\section*{How far may leakage heat a diode before it runs away?}

\textbf{Student.} A reverse-biased Schottky diode leaks, the leakage heats the junction, and the heat raises the leakage. You say the largest sustainable temperature rise depends on the barrier and the ambient, while the heat sink drops out. Surely a better heat sink permits more?

\textbf{Lecturer.} It permits more leakage power. Whether it permits a larger rise is what six problems will settle. Throughout, $T$ is the absolute junction temperature, $T_a$ the ambient temperature, $k$ Boltzmann's constant, $q>0$ the elementary charge and $V>0$ the magnitude of the constant reverse voltage.

\subsection*{Problem 1: the slope of the heating}

\textbf{Lecturer.} Electrons emitted from the metal over an effective barrier $\phi$, an energy, carry the whole leakage current. With contact area $S$ and Richardson constant $A^*$, the dissipated power is
\begin{equation}
P(T)=V S A^* T^2 \exp\left(-\frac{\phi}{kT}\right).
\label{power}
\end{equation}
At fixed $V$, the quantities $\phi$, $A^*$ and $S$ do not depend on $T$. Find the relative growth of $P$ per unit temperature.

\textbf{Solution.} Take the logarithm, so that the prefactor becomes an additive constant, and differentiate:
\begin{equation}
\frac{1}{P}\frac{dP}{dT}=\frac{2}{T}+\frac{\phi}{kT^2}
=\frac{\phi+2kT}{kT^2}.
\label{slope}
\end{equation}
The voltage, the area and the Richardson constant have cancelled.

\textbf{Student.} You froze the barrier. What if it drifts with temperature?

\textbf{Lecturer.} Take a linear drift, $\phi(T)=\phi_0-aT$ with constant $a$. Then
\begin{equation}
\exp\left(-\frac{\phi_0-aT}{kT}\right)
=\exp\left(\frac{a}{k}\right)\exp\left(-\frac{\phi_0}{kT}\right).
\end{equation}
The drift becomes a constant factor, and $\phi_0$ takes the place of $\phi$ in (\ref{slope}). From here on, $\phi$ is constant in temperature.

\subsection*{Problem 2: which steady temperatures are stable?}

\textbf{Lecturer.} The junction has one uniform temperature, a heat capacity $C>0$ and a constant thermal resistance $R$ to ambient:
\begin{equation}
C\frac{dT}{dt}=P(T)-\frac{T-T_a}{R}.
\label{balance}
\end{equation}
Find the condition under which a small disturbance of a steady state decays.

\textbf{Solution.} Let $T_s$ be a steady temperature and write $T=T_s+\delta$. To first order in $\delta$,
\begin{equation}
C\frac{d\delta}{dt}=\left[P'(T_s)-\frac{1}{R}\right]\delta .
\end{equation}
The disturbance decays if $R\,P'(T_s)<1$. At the steady state $R=(T_s-T_a)/P(T_s)$. Inserting this and (\ref{slope}) gives the loop gain
\begin{equation}
g=R\,P'(T_s)=(T_s-T_a)\,\frac{\phi+2kT_s}{kT_s^2},
\label{gain}
\end{equation}
and the state is stable for $g<1$, unstable for $g>1$.

\textbf{Student.} There was an $R$ in the condition, and now it has gone. Did you hide it?

\textbf{Lecturer.} It sits in $T_s$. The thermal resistance decides where the steady state lies. Once you tell me that temperature, (\ref{gain}) tells you whether it is stable, and I need not ask which heat sink produced it.

\subsection*{Problem 3: the last stable temperature}

\textbf{Lecturer.} Find the upper end $T_c$ of the range of stable steady temperatures, and show what happens when $R$ is too large for any steady state.

\textbf{Solution.} Setting $g=1$ gives the limit condition
\begin{equation}
T_c-T_a=\frac{kT_c^2}{\phi+2kT_c}.
\label{limit}
\end{equation}
Multiplying out, the stability condition $g<1$ is equivalent to $Q(T)<0$, where
\begin{equation}
Q(T)=kT^2+(\phi-2kT_a)T-\phi T_a .
\end{equation}
The product of the two roots of $Q$ is $-\phi T_a/k<0$, so exactly one root is positive. The discriminant simplifies,
\begin{equation}
(\phi-2kT_a)^2+4k\phi T_a=\phi^2+4k^2T_a^2,
\end{equation}
and the positive root yields the permissible rise $\theta=T_c-T_a$:
\begin{equation}
\theta=\frac{\sqrt{\phi^2+4k^2T_a^2}-\phi}{2k}
=\frac{2kT_a^2}{\phi+\sqrt{\phi^2+4k^2T_a^2}} .
\label{closed}
\end{equation}
Steady states with $T_a<T<T_c$ are stable, and those above $T_c$ are unstable.

\textbf{Student.} That classifies steady states. It doesn't prove that anything runs away.

\textbf{Lecturer.} Then ask which thermal resistance makes a chosen $T>T_a$ steady. It is
\begin{equation}
\rho(T)=\frac{T-T_a}{P(T)},\qquad
\frac{d\rho}{dT}=-\frac{Q(T)}{kT^2P(T)} .
\label{rho}
\end{equation}
This function starts from zero at $T_a$, rises up to $T_c$ and falls beyond it. It returns to zero at high temperature, because $P$ then grows as $T^2$. Its maximum is
\begin{equation}
R_{\max}=\frac{\theta}{P(T_c)} .
\label{rmax}
\end{equation}
For $R<R_{\max}$ there are two steady states, a stable one below $T_c$ and an unstable one above. A junction that starts at ambient climbs to the lower one. If a disturbance pushes it past the upper one, heating exceeds cooling at every higher temperature.

For $R>R_{\max}$ we have $R>\rho(T)$ at every $T>T_a$, which means $P(T)>(T-T_a)/R$. Heating wins everywhere. The temperature cannot settle, since its limit would have to be a steady state, so it grows without bound in this model. That is runaway.

\textbf{Student.} And exactly at $R_{\max}$? Is $T_c$ itself stable?

\textbf{Lecturer.} From one side. Net heating is positive on both sides of $T_c$, so the junction approaches $T_c$ from below and leaves it from above. ``Last stable temperature'' therefore means the upper end of the stable range, with the end point itself marginal.

\subsection*{Problem 4: a short rule and its error}

\textbf{Lecturer.} Show that $\theta_0=kT_a^2/\phi$ approximates the permissible rise, and bound the error in terms of $\eta=kT_a/\phi$.

\textbf{Student.} I can guess the error. You drop $2kT$ beside $\phi$, so you are wrong by a fraction $2\eta$.

\textbf{Solution.} Divide numerator and denominator in (\ref{closed}) by $\phi$:
\begin{equation}
\frac{\theta_0}{\theta}=\frac{1+\sqrt{1+4\eta^2}}{2}.
\end{equation}
Since $1<\sqrt{1+4\eta^2}<1+2\eta^2$ for $\eta>0$,
\begin{equation}
0<\frac{\theta_0-\theta}{\theta}<\eta^2 .
\label{bound}
\end{equation}
The short rule overestimates the rise, by a fraction smaller than $\eta^2$. For small $\eta$ the expansion is $\theta=\theta_0(1-\eta^2+\dots)$, with no term linear in $\eta$.

\textbf{Student.} Where did my $2\eta$ go?

\textbf{Lecturer.} Two first-order changes cancel. To leading order $T_c=T_a(1+\eta)$, so the numerator $kT_c^2$ in (\ref{limit}) exceeds $kT_a^2$ by the factor $1+2\eta$. The denominator exceeds $\phi$ by the same factor to this order. If you keep $2kT$ but replace $T$ by $T_a$ on the right-hand side, you get
\begin{equation}
\theta_{\mathrm{mixed}}=\frac{kT_a^2}{\phi+2kT_a}=\frac{\theta_0}{1+2\eta},
\label{mixed}
\end{equation}
which keeps one change and discards the other. That estimate carries your first-order error.

\subsection*{Problem 5: what voltage and other heat can change}

\textbf{Lecturer.} First, let the reverse voltage lower the barrier through the image force. The drift layer has thickness $d$ and permittivity $\varepsilon_s$, and its field is uniform, $F=V/d$, with space charge and built-in voltage set to zero. Find the lowering and its effect on $\theta$ and $R_{\max}$. Second, let a neighbouring device send a constant power $P_0$ through the same thermal resistance. Find the new limit.

\textbf{Solution.} At distance $x$ from the metal, the image force and the field add to the electron's energy
\begin{equation}
U(x)=-\frac{q^2}{16\pi\varepsilon_s x}-qFx .
\end{equation}
Its maximum lies where $q^2/(16\pi\varepsilon_s x_m^2)=qF$. The two terms are equal there, and the barrier drops by
\begin{equation}
\Delta=2qFx_m=\sqrt{\frac{q^3F}{4\pi\varepsilon_s}} .
\label{image}
\end{equation}
At constant voltage $\Delta$ is constant in temperature, so (\ref{limit}) holds with the effective barrier belonging to that voltage.

The denominator of the second form in (\ref{closed}) increases with $\phi$. A lower barrier therefore gives a larger permissible rise.

\textbf{Student.} So a leakier diode is safer? I don't buy that.

\textbf{Lecturer.} Rightly. A larger permissible rise is no larger safety margin. Raising $V$ and lowering $\phi$ both increase $P(T)$ at every temperature. By (\ref{rho}) they reduce $\rho(T)$ everywhere, and with it the maximum $R_{\max}$. The limit moves up a little in temperature, while the heat sink needed to stay below it must be better.

With the neighbour's heat, the steady balance is $T-T_a=R\,(P+P_0)$. Define the preheated temperature
\begin{equation}
T_0=T_a+RP_0 ,
\end{equation}
and the balance becomes $T-T_0=RP(T)$. This is the old problem with $T_0$ in place of $T_a$. The last stable temperature is $T_0+\theta(T_0)$, and the total rise above ambient is
\begin{equation}
T_c-T_a=RP_0+\theta(T_0).
\end{equation}

\textbf{Student.} Then the total does depend on the thermal resistance.

\textbf{Lecturer.} Yes, as soon as $P_0$ is nonzero. The independence belongs to the case in which leakage is the sole source of heat.

\subsection*{Problem 6: silicon at a hot ambient}

\textbf{Lecturer.} A silicon Schottky diode has an effective barrier of 0.65 eV at a reverse voltage of 60 V, and the ambient is at 350 K. Leakage is the sole source of heat. The contact area is 0.25 cm$^2$, the drift layer is 10 $\mu$m thick and the thermal resistance is 40 K/W. The Richardson constant is an assumed 110 A\,cm$^{-2}$\,K$^{-2}$. For the image force use the static dielectric constant 11.7 (compiled value at 300 K, Ioffe Institute), held fixed. Find the permissible rise, decide whether the diode is stable, and repeat for twice the voltage.

\textbf{Solution.} The small parameter is $\eta=$ 0.0464. The short rule gives
\begin{equation}
\theta_0=\frac{kT_a^2}{\phi}= 16.24\ \mathrm{K},
\end{equation}
and the closed form (\ref{closed}) gives
\begin{equation}
\theta= 16.21\ \mathrm{K},\qquad T_c= 366.2\ \mathrm{K}.
\end{equation}
The short rule is high by 0.21 percent, inside the bound (\ref{bound}). The mixed estimate (\ref{mixed}) would give 14.86 K.

\textbf{Student.} You haven't used the area, the Richardson constant or the thermal resistance.

\textbf{Lecturer.} The permissible rise doesn't need them. The verdict on this particular diode does. At $T_c$ the leakage power from (\ref{power}) is 251 mW, so (\ref{rmax}) gives $R_{\max}=$ 64.6 K/W. The actual thermal resistance is smaller, so a stable state exists.

Solving $T-T_a=RP(T)$ numerically gives its two steady states. The lower one lies 4.89 K above ambient, with loop gain $g=$ 0.320. The upper one lies 40.0 K above ambient, with $g=$ 2.19. The first is stable and the second unstable, on opposite sides of $T_c$.

\textbf{Student.} Fine. Now double the voltage. The barrier hardly notices, so the diode should survive.

\textbf{Lecturer.} Let's calculate. The field doubles from 6 to 12 V/$\mu$m. By (\ref{image}) the image-force lowering grows from 27.2 to 38.4 meV. The stated barrier already contains the first lowering, so the difference is what we subtract.

\begin{center}
\begin{tabular}{lcc}
\hline
Reverse voltage (V) & 60 & 120 \\
Effective barrier (eV) & 0.650 & 0.639 \\
Permissible rise $\theta$ (K) & 16.21 & 16.49 \\
Last stable temperature $T_c$ (K) & 366.2 & 366.5 \\
$R_{\max}$ (K/W) & 64.6 & 22.6 \\
\hline
\end{tabular}
\end{center}

The permissible rise has increased by 0.28 K. The largest admissible thermal resistance has fallen to less than half, and it now lies below the actual 40 K/W. No steady state remains, and the model diode runs away.

Doubling the voltage from 60 V to 120 V pulls down the whole curve of $\rho(T)$, the thermal resistance that makes $T$ steady, but leaves its maximum at nearly the same temperature rise. Both curves follow (\ref{rho}) with the effective barrier belonging to each voltage, while the ambient at 350 K, the contact area and the Richardson constant are held fixed. The horizontal line at the actual 40 K/W cuts the upper curve at the two steady states, on either side of the maximum, and passes above the lower curve everywhere.

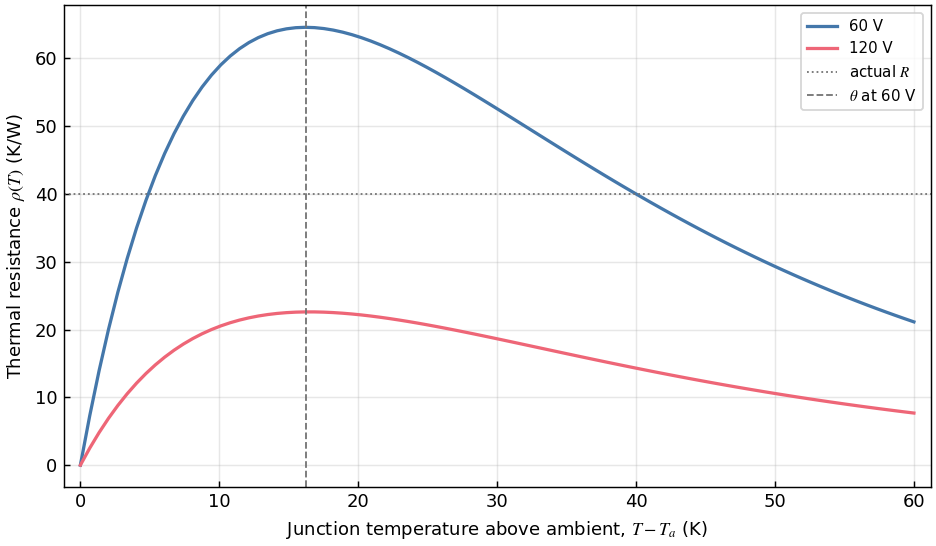

\textbf{Student.} So the heat sink and the voltage help decide whether I reach the edge, and the barrier and the ambient decide where the edge is.

\textbf{Lecturer.} Yes, with the voltage shifting the edge through the barrier. For this barrier and ambient, the edge at the original voltage lies 16.2 K above ambient. The values of $R_{\max}$ rest on the assumed Richardson constant, whereas $\theta$ at the stated barrier follows from $\phi$ and $T_a$ alone.